Dear colleague,

A diode that has passed an imperfect inspection for dislocations still contains at least one harmful dislocation with probability

$$R = 1-\exp[-\rho A(1-c)] .$$

Here $\rho$ is the number of harmful dislocations per unit area before inspection, $A$ is the device area, and $c$ is the probability that the inspection detects a given harmful dislocation. I derive this from the counting law, then work out what follows for your yield data, for inspections that miss several dislocations together, and for wafers of uneven quality. Your silicon carbide diode comes last.

## Definitions and premises

I call a dislocation harmful if, under the forward-bias stress fixed in your specification, a stacking fault grows from it and raises the forward voltage beyond the permitted drift. One harmful dislocation is then enough to degrade a diode, and $R$ is the probability that a passing diode degrades in this way under that stress.

A dislocation is a line, so we need a rule for counting it on an area. Give each harmful dislocation one marker point on its line, chosen by a fixed rule, and project that point onto the wafer plane. The dislocation belongs to the device whose area contains the marker, and I assume that it can harm that device alone.

The premises are these.

1. The number $N$ of harmful dislocations in a device follows a Poisson law with mean $\mu=\rho A$:
$$P(N=n)=e^{-\mu}\frac{\mu^n}{n!},\qquad n=0,1,2,\dots$$
2. Given $N=n$, each of the $n$ dislocations is detected with the same probability $c$, with $0\le c\le 1$, independently of the others. The value of $c$ does not depend on $n$.
3. A device is rejected if at least one harmful dislocation is detected in it. Otherwise it passes.
4. The harmful dislocations present at inspection are the ones present when the stress begins.

Note that $c$ refers to a dislocation and not to a device. I return to this distinction below, because a calibration may deliver either quantity.

## Splitting the count

Let $D$ be the number of detected harmful dislocations in a device and $U$ the number of undetected ones, so that $N=D+U$. To find $D=j$ and $U=k$, the device must contain $j+k$ harmful dislocations, and exactly $j$ of them must be detected. Premise 2 gives a binomial law for the second condition, so

$$P(D=j,U=k)=e^{-\mu}\frac{\mu^{j+k}}{(j+k)!}\,\frac{(j+k)!}{j!\,k!}\,c^j(1-c)^k .$$

The factorials of $j+k$ cancel. Now write $\mu^{j+k}=\mu^j\mu^k$ and $e^{-\mu}=e^{-c\mu}e^{-(1-c)\mu}$, and collect the factors:

$$P(D=j,U=k)=\left[e^{-c\mu}\frac{(c\mu)^j}{j!}\right]\left[e^{-(1-c)\mu}\frac{((1-c)\mu)^k}{k!}\right].$$

Each bracket is a normalised Poisson law. Summing over $k$ leaves the first bracket as the law of $D$, and summing over $j$ leaves the second as the law of $U$. The joint probability is the product of the two, so $D$ and $U$ are independent. Their means are $c\mu$ and $(1-c)\mu$.

This independence is the centre of the argument. Learning that nothing was detected tells you nothing further about the number that was missed.

## Conditioning on a pass

A device passes when $D=0$. From the first bracket, the pass probability is

$$Y=P(D=0)=e^{-c\mu},$$

which is positive for every finite $\mu$, so we may condition on it. Because $U$ is independent of $D$,

$$P(U=k\mid D=0)=e^{-(1-c)\mu}\frac{((1-c)\mu)^k}{k!}.$$

In a passing device all harmful dislocations are undetected, so $N=U$. The device is free of them with probability $e^{-(1-c)\mu}$. The complement is the residual risk,

$$R=P(N\ge1\mid D=0)=1-e^{-(1-c)\mu}=1-\exp[-\rho A(1-c)].$$

You can reach the same result without splitting the count. A device with $n$ harmful dislocations passes if all $n$ are missed, which has probability $(1-c)^n$. Summing over $n$ with the exponential series gives

$$P(\text{pass})=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}(1-c)^n=e^{-\mu}e^{(1-c)\mu}=e^{-c\mu}.$$

A device with $n=0$ passes with certainty, so the probability of being clean and passing is $e^{-\mu}$. Bayes' rule then gives

$$P(N=0\mid\text{pass})=\frac{e^{-\mu}}{e^{-c\mu}}=e^{-(1-c)\mu},$$

in agreement with the first route. The limits are right as well: $c=1$ gives $R=0$, and $c=0$ gives the risk without inspection, $R_0=1-e^{-\mu}$.

## How much the inspection gains

It is tempting to multiply the original risk by the miss probability and quote $(1-c)R_0$. For $0<c<1$ and $\mu>0$ this is too low. The function $g(x)=1-e^{-x}$ has $g(0)=0$ and $g''(x)=-e^{-x}<0$, so it is strictly concave. The point $(1-c)\mu$ lies between $0$ and $\mu$, and concavity gives

$$R=g((1-c)\mu)>(1-c)\,g(\mu)=(1-c)R_0 .$$

The inspection therefore reduces the risk by a factor $R_0/R$ smaller than $1/(1-c)$. As $\mu\to0$, both risks become proportional to their exponents and the factor tends to $1/(1-c)$.

For a quick estimate, integrate $1-t\le e^{-t}\le1$ from $0$ to $x=(1-c)\mu$. The result is

$$x-\frac{x^2}{2}\le R\le x .$$

The mean number of missed dislocations per device is thus an upper bound on the risk, and the error of using it is at most $x^2/2$.

## Two fractions that must be kept apart

The risk $R$ refers to the devices that pass. The fraction of all inspected devices that are harmful and pass is a different quantity:

$$E=P(\text{pass})-P(N=0)=e^{-c\mu}-e^{-\mu}=YR .$$

The two respond differently to a worse wafer. For $0<c<1$, $R$ rises steadily with $\mu$, while

$$\frac{dE}{d\mu}=e^{-c\mu}\left[e^{-(1-c)\mu}-c\right]$$

changes sign once, from positive to negative, at

$$\mu_*=\frac{-\ln c}{1-c}.$$

Beyond $\mu_*$, $E$ falls as $\mu$ grows, because the pass fraction $Y$ then falls by a larger factor than $R$ rises. The devices that do pass are nevertheless riskier. At the maximum itself $e^{-(1-c)\mu_*}=c$, so $R=1-c$ there. If your customer receives passing devices, $R$ is the number to quote.

The plot below shows both fractions against $\mu$ for an inspection with $c=1/2$, chosen for illustration. $E$ peaks at $\mu_*=$ 1.39 and then falls, while $R$ keeps rising.

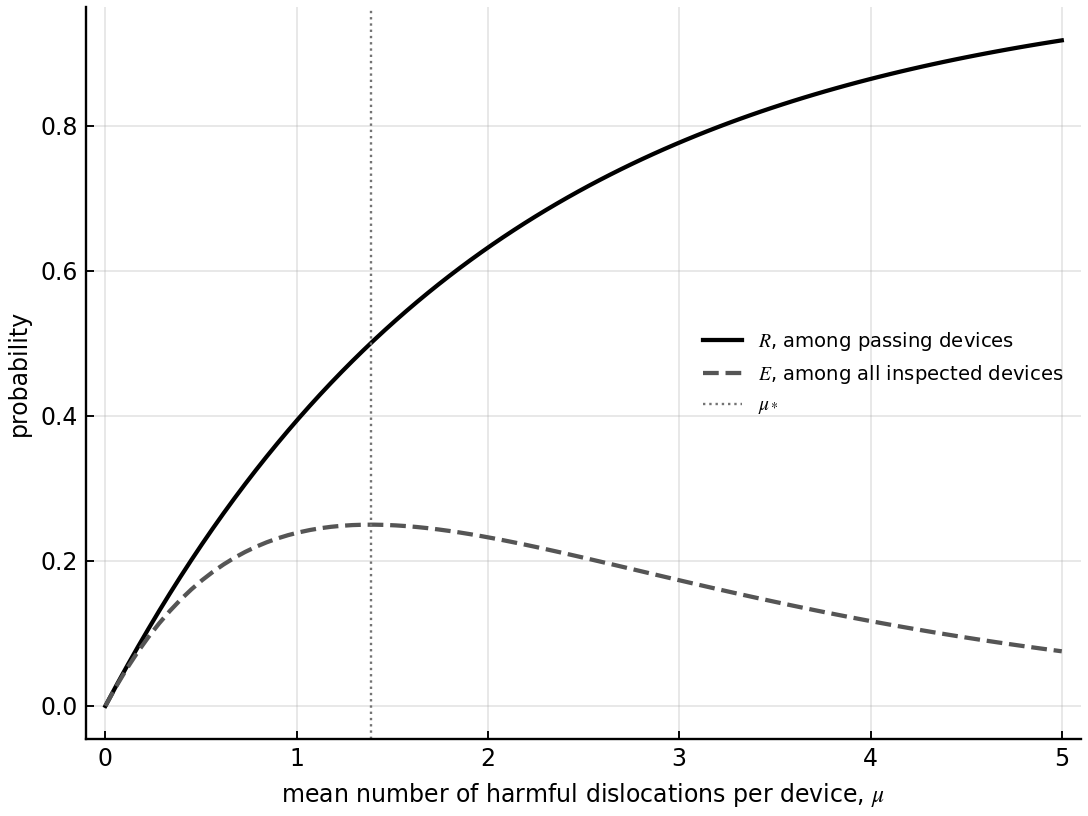

## Connecting the formula to your data

**Density from an inspection map.** If you obtain a density by counting detected harmful dislocations, its expected value is $\rho_{\rm d}=c\rho$, since the mean of $D$ is $c\rho A$. For $c>0$ the risk in terms of this density is

$$R=1-\exp\left[-\rho_{\rm d}A\,\frac{1-c}{c}\right].$$

Putting $\rho_{\rm d}$ directly in the place of $\rho$ would understate the risk whenever $0<c<1$ and $\rho_{\rm d}>0$.

**Risk from the yield.** For $c>0$, $e^{-\mu}=Y^{1/c}$, and the density can be eliminated altogether:

$$R=1-Y^{(1-c)/c}.$$

**False rejections.** Suppose the inspection also rejects devices for reasons independent of the harmful dislocations and of their detection, with probability $f<1$. Then $P(\text{pass})$ and $P(\text{pass},N=0)$ both acquire the factor $1-f$, which cancels in Bayes' rule. The risk $R$ is unchanged. The yield becomes $(1-f)e^{-c\mu}$, so you must divide the measured yield by $1-f$ before using the previous formula.

**Calibration by device.** Your calibration might report the fraction $s$ of harmful devices that are rejected, instead of the fraction $c$ of harmful dislocations that are detected. Every rejection under premise 3 concerns a harmful device, so for $\mu>0$

$$s=\frac{1-e^{-c\mu}}{1-e^{-\mu}}.$$

By the concavity used above, $s\ge c$. A harmful device may offer several chances of detection. In terms of $s$, the pass probability is $1-sR_0$ and the probability of being harmful and passing is $(1-s)R_0$. Hence

$$R=\frac{(1-s)R_0}{1-sR_0}.$$

This is the same risk written in the other variable. For $0<c<1$, inserting $c$ for $s$ gives a different number, whose meaning will appear shortly.

**Two inspections.** Let a device have to pass two inspections, with detection probabilities $c_1$ and $c_2$ that act independently on each dislocation. A dislocation escapes both with probability $(1-c_1)(1-c_2)$. Premise 2 holds for the pair, and

$$R=1-\exp[-\rho A(1-c_1)(1-c_2)].$$

## When detection depends on position

Part of a device may be harder to inspect than the rest. Let the markers form a Poisson process with local density $\rho(\mathbf r)$, and let a dislocation with its marker at $\mathbf r$ be detected with probability $c(\mathbf r)$, independently of the others. The mean count is $\mu=\int_A\rho\,d^2r$, which I take to be positive.

Given $N=n$, the $n$ markers of such a process, taken in random order, are independent positions with probability density $\rho(\mathbf r)/\mu$. Averaging over its position, each dislocation is detected with probability

$$\bar c=\frac1\mu\int_A\rho(\mathbf r)c(\mathbf r)\,d^2r,$$

independently of the others. This is premise 2 with $\bar c$ for $c$, and the earlier derivation applies unchanged:

$$R=1-\exp\left[-\int_A\rho(\mathbf r)\,[1-c(\mathbf r)]\,d^2r\right].$$

As an example, take a uniform density and an inspection that is blind under a fraction $b$ of the area but detects every harmful dislocation elsewhere. Then $R=1-e^{-\rho Ab}$. Improving the inspection in the visible part cannot reduce this further, since nothing is missed there.

## When dislocations are missed together

Independent detection is the premise I would examine first in your laboratory. Suppose that focus or surface condition varies from device to device, so that the detection probability is a random number $C$ between 0 and 1, shared by all dislocations in one device. Let $C$ be independent of $N$ and have mean $c$. For a given $C$ the earlier sum yields a pass probability $e^{-C\mu}$. Averaging over $C$, and using that a clean device passes with certainty, we find

$$R_C=1-\frac{e^{-\mu}}{\langle e^{-C\mu}\rangle}.$$

The function $e^{-C\mu}$ is convex in $C$. Jensen's inequality bounds its mean from below by $e^{-c\mu}$. On the interval from 0 to 1 the function also lies on or below its chord, $1-C+Ce^{-\mu}$, whose mean is $1-c+ce^{-\mu}$. Therefore

$$1-e^{-(1-c)\mu}\;\le\;R_C\;\le\;\frac{(1-c)(1-e^{-\mu})}{1-c+ce^{-\mu}} .$$

The lower bound is our original result, reached when $C$ is the same for all devices. The upper bound is reached when the inspection either works perfectly on a device, with probability $c$, or misses everything in it, with probability $1-c$. Since $1-c+ce^{-\mu}=1-cR_0$, the upper bound is also what you get by inserting $c$ for $s$ in the device-based formula. That makes sense: in this extreme case a harmful device is rejected with probability $c$, however many dislocations it holds.

So a shared fluctuation of the inspection raises the risk above the independent value, or leaves it equal, and the bracket tells you by how much at most.

## When the density differs between devices

Now keep $c$ fixed and let the wafer be uneven. Let each device have its own density $\rho X$, where $X\ge0$ is random with mean 1, and let the count for given $X$ be Poisson with mean $\mu X$. Define $L(s)=\langle e^{-sX}\rangle$, where $s\ge0$ is now a plain variable. Averaging the pass probability $e^{-c\mu X}$ and the clean probability $e^{-\mu X}$ over devices gives

$$R_X=1-\frac{L(\mu)}{L(c\mu)} .$$

To compare this with the uniform wafer, consider

$$m(s)=-\frac{d\ln L}{ds}=\frac{\langle Xe^{-sX}\rangle}{\langle e^{-sX}\rangle}.$$

This is the mean of $X$ in a population reweighted by $e^{-sX}$. Its derivative for $s>0$ is minus the variance of $X$ in that population, so $m$ does not increase with $s$. It starts from $m(0)=1$, and therefore $m(s)\le1$. Integration gives

$$\ln\frac{L(c\mu)}{L(\mu)}=\int_{c\mu}^{\mu}m(s)\,ds\le(1-c)\mu,$$

and hence $R_X\le1-e^{-(1-c)\mu}$. At equal mean density, the uniform formula is an upper bound on the risk averaged over passing devices of an uneven wafer.

For a gamma distribution of $X$ with mean 1 and shape $k$, the integral is $L(s)=(1+s/k)^{-k}$, so

$$R_X=1-\left(\frac{1+c\mu/k}{1+\mu/k}\right)^k,$$

which returns to the uniform result as $k\to\infty$. The bound concerns the average. A device known to come from a region with $X=x$ has the risk $1-e^{-(1-c)\mu x}$, which exceeds the uniform value if $x>1$ and $(1-c)\mu>0$.

## Choosing the inspection for a required risk

Let the specification demand $R\le R_{\max}$ with $0<R_{\max}<1$. Taking logarithms of $e^{-(1-c)\mu}\ge1-R_{\max}$, and dividing by $\mu>0$, gives

$$c\ge1+\frac{\ln(1-R_{\max})}{\rho A}.$$

If the right-hand side is zero or negative, the requirement is met without inspection. For fixed $c<1$ and $\rho>0$, the same inequality limits the area to

$$A\le\frac{-\ln(1-R_{\max})}{\rho(1-c)} .$$

## Your silicon carbide diode

Take a diode of area $A=$ 0.05 cm² and a density $\rho=$ 1 cm⁻², with every counted dislocation regarded as harmful. For the inspection I use an assumed detection probability $c=$ 0.9. The risks below are therefore those of this model.

The mean number of harmful dislocations per diode is $\mu=\rho A=$ 0.0500, and the mean number missed is $(1-c)\mu=$ 0.00500. The formulas give:

| Quantity | Value |
|---|---|
| Risk without inspection, $R_0$ | 4.88 % |
| Fraction passing, $Y$ | 95.6 % |
| Residual risk of a passing diode, $R$ | 0.499 % |
| Harmful and passing, per inspected diode, $E$ | 0.477 % |
| Upper bound on the risk for shared detection | 0.510 % |

The inspection lowers the risk by a factor of 9.78, which is below $1/(1-c)=$ 10, as the concavity argument requires. If your specification allowed a residual risk of $R_{\max}=$ 0.001, this inspection would not suffice: the detection probability would have to be at least 0.980.